# Inferring Mn partitioning and dissipated free energy from a spike ahead of ferrite at 973 K

## Question

I have an exercise on ferrite growing into austenite in Fe-C-Mn at 973 K. The alloy has 2 mass% Mn, counted relative to Fe plus Mn. The planar interface moves at 0.050 ± 0.002 nm/s, and there is a Mn profile in the austenite ahead of it. The readings were made up for the exercise and rounded as data are:

| distance from interface (nm) | Mn atoms per metal atom |
|---|---|
| 1 | 0.0392 |
| 2 | 0.0322 |
| 3 | 0.0289 |
| 4 | 0.0256 |
| 5 | 0.0243 |

Each Mn reading has a standard error of 0.0004. The interface position, which sets the zero of the distance scale, has a standard error of 0.2 nm. The ferrite reads 0.0205 Mn per metal atom, with the same error as the other Mn readings. Just beyond the Mn-rich layer the austenite holds 0.0170 ± 0.0010 carbon atoms per metal atom.

1. Can I get the Mn partition coefficient and the Mn diffusivity from this, with errors?
2. How much free energy is spent in the Mn-rich layer?
3. A second alloy has the same Mn content and 0.022 carbon atoms per metal atom. Can its ferrite grow at 973 K without redistributing Mn?

## Answer

Yes to the first. The profile and the interface velocity give both parameters, the partition coefficient gives the free energy, and adding the carbon reading settles the third question.

### Conventions and model

Let $u$ be the number of Mn atoms per metal atom and $c$ the number of carbon atoms per metal atom. Subscripts $\alpha$ and $\gamma$ denote ferrite and austenite at the interface. The bulk value $u_0$ follows from the mass fraction $w$ and the atomic masses:

$$u_0=\frac{w/M_{\rm Mn}}{w/M_{\rm Mn}+(1-w)/M_{\rm Fe}}.$$

This gives $u_0$ = 0.0203, which I treat as free of error.

The premises are:

- The interface is in local equilibrium: the chemical potentials of Fe, Mn and C are each continuous across it.
- Metal atoms have the same molar volume $V_m$ in both phases, and Mn diffusion in ferrite is neglected.
- The diffusivities $D_M$ of Mn and $D_C$ of carbon in austenite are constants, and $D_M/D_C\to0$.
- At a fixed carbon potential $\mu_C$, each phase $\varphi$ is an ideal solution of its metal atoms:

$$\mu_{\rm Fe}^{\varphi}=A_\varphi+RT\ln(1-u),\qquad \mu_{\rm Mn}^{\varphi}=B_\varphi+RT\ln u .$$

- Carbon in austenite is dilute, with $d\mu_C=RT\,dc/c$ and a solubility at given $\mu_C$ that does not depend on $u$. Ferrite is taken as carbon-free.

Equality of $\mu_{\rm Mn}$ at the interface gives $u_\gamma=Ku_\alpha$ with $K=\exp[(B_\alpha-B_\gamma)/RT]$. This $K$ is the first unknown, and $D_M$ is the second.

### Which growth modes do the flux balances allow?

Let ferrite grow from a flat surface into initially uniform austenite, with thickness $s=2\eta\sqrt{D_Mt}$. At distance $z$ ahead of the interface the diffusion equation gives

$$u-u_0=(u_\gamma-u_0)\,\frac{\operatorname{erfc}\!\left(\eta+z/2\sqrt{D_Mt}\right)}{\operatorname{erfc}\eta}.$$

The Mn balance at the interface, $(u_\gamma-u_\alpha)\,ds/dt=-D_M\,\partial u/\partial z$, then becomes

$$\frac{u_\gamma-u_0}{u_\gamma-u_\alpha}=f(\eta),\qquad f(\eta)=\sqrt\pi\,\eta\,e^{\eta^2}\operatorname{erfc}\eta=\int_0^\infty e^{-p-p^2/4\eta^2}\,dp .$$

The integral form shows that $f$ rises steadily from 0 at $\eta=0$ towards 1 as $\eta\to\infty$.

Carbon obeys the same kind of balance. With $c_*$ the carbon content of the austenite at the interface and $c_0$ that of the bulk,

$$\frac{c_*-c_0}{c_*}=f(\eta_C),\qquad \eta_C=\eta\sqrt{D_M/D_C}.$$

Now let $D_M/D_C\to0$. Two cases arise:

- **$\eta$ stays finite.** Then $\eta_C\to0$ and $c_*\to c_0$. The carbon activity is flat, and Mn partitions between the phases at a rate set by $D_M$.
- **$\eta_C$ stays finite and positive.** Then $\eta\to\infty$ and $f(\eta)\to1$, so $u_\alpha=u_0$. The ferrite inherits the bulk Mn content, and carbon diffusion sets the rate. This is growth with negligible partitioning under local equilibrium, or NPLE.

In the second case the austenite at the interface has $u_\gamma=Ku_0$. With $v=ds/dt=\eta\sqrt{D_M/t}$, the ratio of error functions tends to an exponential:

$$u(z)=u_0+(K-1)u_0\,e^{-vz/D_M}.$$

The Mn-rich layer is therefore a spike with peak value $Ku_0$ and width $D_M/v$.

Your ferrite reading differs from $u_0$ by less than its standard error. I therefore use the NPLE profile.

### Fitting the spike

Take logarithms:

$$Y_i=\ln\!\left(\frac{u_i}{u_0}-1\right)=a-bz_i,\qquad a=\ln(K-1),\quad b=\frac{v}{D_M}.$$

An error $\sigma_u$ in $u_i$ produces an error $\sigma_u/(u_i-u_0)$ in $Y_i$, to first order. The weights are therefore $w_i=(u_i-u_0)^2/\sigma_u^2$, so a point far out in the tail counts less than one near the interface.

Define $S_n=\sum_i w_iz_i^n$, $T_n=\sum_i w_iz_i^nY_i$ and $\Delta=S_0S_2-S_1^2$. Minimising $\chi^2=\sum_i w_i(Y_i-a+bz_i)^2$ gives

$$a=\frac{S_2T_0-S_1T_1}{\Delta},\qquad b=\frac{S_1T_0-S_0T_1}{\Delta}.$$

From your table, $a$ = 0.322 and $b$ = 0.407 per nm. The spike width $1/b$ is 2.46 nm.

The minimum is $\chi^2$ = 3.65. Five readings and two fitted parameters leave 3 degrees of freedom. For Gaussian errors the expected $\chi^2$ is then 3, with standard deviation $\sqrt6$, and the fit lies within that range.

### Errors of the two parameters

With the weights held fixed, $a$ and $b$ are linear in the $Y_i$. For $a$,

$$\frac{\partial a}{\partial Y_i}=\frac{w_i(S_2-S_1z_i)}{\Delta},\qquad
\sigma_a^2=\sum_i\frac{1}{w_i}\left(\frac{\partial a}{\partial Y_i}\right)^2=\frac{S_2}{\Delta}.$$

The same steps give $\sigma_b^2=S_0/\Delta$.

The uncertain interface position adds a second contribution to the error of $K$. If the true distances are $z_i+\delta$, the slope is unchanged, but the intercept at the true interface is $\ln(K-1)=a+b\delta$. With independent errors,

$$\sigma_K=(K-1)\sqrt{\sigma_a^2+b^2\sigma_\delta^2}.$$

The scatter contributes $\sigma_a$ = 0.032 and the position contributes $b\sigma_\delta$ = 0.081. The second is more than twice the first, so locating the interface better would help $K$ more than repeating the Mn readings.

The diffusivity is $D_M=v/b$. A common shift of the distances leaves it unchanged, and its error is

$$\frac{\sigma_D}{D_M}=\sqrt{\left(\frac{\sigma_v}{v}\right)^2+\left(\frac{\sigma_b}{b}\right)^2}.$$

The results are:

- **Partition coefficient:** $K$ = 2.38 ± 0.12
- **Mn diffusivity in austenite:** $D_M$ = 0.123 ± 0.0069 nm²/s

### Free energy spent in the spike

In the steady spike, the diffusive flux of Mn relative to the metal lattice is $J=v(u-u_0)/V_m$, with an equal and opposite flux of Fe. The free energy dissipated per unit area and time is $-\int J\,d(\mu_{\rm Mn}-\mu_{\rm Fe})$, taken from the interface outwards. Carbon adds nothing in the limit used here, because $\mu_C$ is flat across the spike.

The interface converts $v/V_m$ moles of metal per unit area and time. Dividing by this rate removes the velocity:

$$G_{\rm d}=RT\int_{u_0}^{Ku_0}\frac{u-u_0}{u(1-u)}\,du
=RT\left[(1-u_0)\ln\frac{1-u_0}{1-Ku_0}-u_0\ln K\right].$$

To first order in $u_0$ at fixed $K$,

$$G_{\rm d}=RT\,u_0\,(K-1-\ln K).$$

The bracket vanishes at $K=1$, and its derivative $1-1/K$ is negative below that point and positive above it. Hence $G_{\rm d}\ge0$ for every positive $K$. Neither $v$ nor $D_M$ appears: a faster interface has a narrower spike with a steeper gradient, and the dissipation per mole stays the same.

The error follows from the derivative:

$$\sigma_G=RT\,u_0\left|1-\frac1K\right|\sigma_K .$$

Your data give $G_{\rm d}$ = 84.3 ± 11 J per mole of metal. The logarithmic expression before the expansion gives 87.6 J/mol, and the difference is smaller than the error.

The relative error of $G_{\rm d}$ is that of $K-1$ multiplied by

$$\frac{(K-1)^2}{K(K-1-\ln K)}.$$

This factor is 1.56 here, and it tends to 2 as $K\to1$.

### From free energy to carbon limits

Define $\Omega_\varphi=(1-u)\mu_{\rm Fe}^{\varphi}+u\mu_{\rm Mn}^{\varphi}$. This is the Gibbs energy per mole of metal minus $c\mu_C$, so its derivative with respect to $\mu_C$ at fixed $T$, pressure and $u$ is $-c$.

For austenite, $c$ at given $\mu_C$ does not depend on $u$. Both $A_\gamma$ and $B_\gamma$ therefore fall by $c\,d\mu_C=RT\,dc$ when the carbon content rises by $dc$. The ferrite terms stay fixed. The resulting change in $\ln K$ is $dc$, which enters below multiplied by $u$. To first order in the solute contents, $K$ can be kept constant.

Three conditions now fix the carbon contents of interest.

**Local equilibrium with ferrite of content $u_\alpha$.** Equality of $\mu_{\rm Fe}$ gives $A_\gamma-A_\alpha=RT(K-1)u_\alpha$ to first order.

**The NPLE limit.** Setting $u_\alpha=u_0$ gives $A_\gamma-A_\alpha=RT(K-1)u_0$. The carbon content there is your reading $c_N$.

**Paraequilibrium.** Here Mn and Fe are not allowed to redistribute, and the condition is $\Omega_\gamma=\Omega_\alpha$ at the common content $u_0$. To first order this means $A_\gamma-A_\alpha=RT\,u_0\ln K$.

Since $A_\gamma-A_\alpha$ falls by $RT\,dc$, subtracting the last two conditions gives

$$c_{PE}-c_N=u_0(K-1-\ln K)=\frac{G_{\rm d}}{RT}.$$

The NPLE limit lies at lower carbon than the paraequilibrium boundary whenever $K\ne1$, and the carbon gap equals the dissipated free energy in units of $RT$.

The carbon reading and the Mn profile have independent errors, so

$$\sigma_{PE}=\sqrt{\sigma_c^2+(\sigma_G/RT)^2}.$$

This gives $c_{PE}$ = 0.0274 ± 0.0017 carbon atoms per metal atom.

### What the second alloy does

NPLE growth needs $f(\eta_C)>0$, hence $c_0<c_N$. Your second alloy has $c_0$ = 0.022, which exceeds $c_N$ = 0.0170 by more than four standard errors. **Under the premises above, its ferrite cannot grow without redistributing Mn.**

The paraequilibrium criterion would give the opposite answer, because $c_0$ lies below $c_{PE}$ by more than two standard errors. The unpartitioned reaction has a positive driving force there, but less than the spike would dissipate.

The remaining mode has flat carbon activity. The interface carbon content is $c_0$, and the local equilibrium condition gives

$$c_0-c_N=(K-1)(u_0-u_\alpha)\quad\Longrightarrow\quad u_\alpha=u_0-\frac{c_0-c_N}{K-1}.$$

Carrying the errors of $c_N$ and $K$ through,

$$\sigma_{u_\alpha}^2=\left(\frac{\sigma_c}{K-1}\right)^2+\left(\frac{(c_0-c_N)\sigma_K}{(K-1)^2}\right)^2 .$$

The predicted ferrite holds 0.0167 ± 7.9 × 10⁻⁴ Mn per metal atom, less than the bulk value. Putting $u_\alpha$ and $u_\gamma=Ku_\alpha$ into the Mn balance gives $f(\eta)$ = 0.843, with the finite solution $\eta$ = 1.41. Partitioned growth is therefore allowed.

This mode ends when $f(\eta)=0$, that is, when $u_\alpha=u_0/K$. The corresponding carbon content is

$$c_E=c_N+\frac{u_0(K-1)^2}{K},\qquad
\sigma_E=\sqrt{\sigma_c^2+\left[u_0\left(1-\frac1{K^2}\right)\sigma_K\right]^2},$$

or 0.0333 ± 0.0022 carbon atoms per metal atom. At this Mn content and temperature, the model gives partitioned ferrite growth for bulk carbon contents between $c_N$ and $c_E$, and your second alloy lies between them.

How does the Mn content on each side of the interface depend on the bulk carbon content? The plot shows $u_\gamma$ and $u_\alpha$ at 973 K for the bulk Mn content $u_0$ = 0.0203, with $K$ = 2.38 and $c_N$ = 0.0170 held fixed. Both are constant up to $c_N$ and then fall linearly, until the austenite value comes down to $u_0$ at $c_E$, the right-hand edge, where partitioned growth ends.

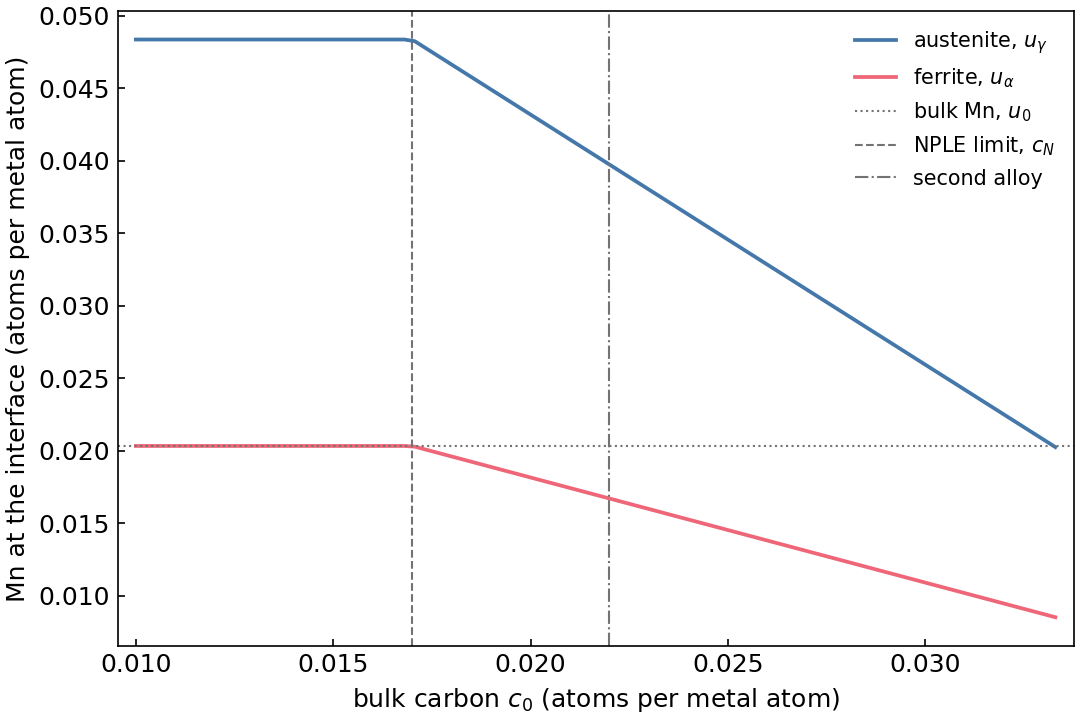

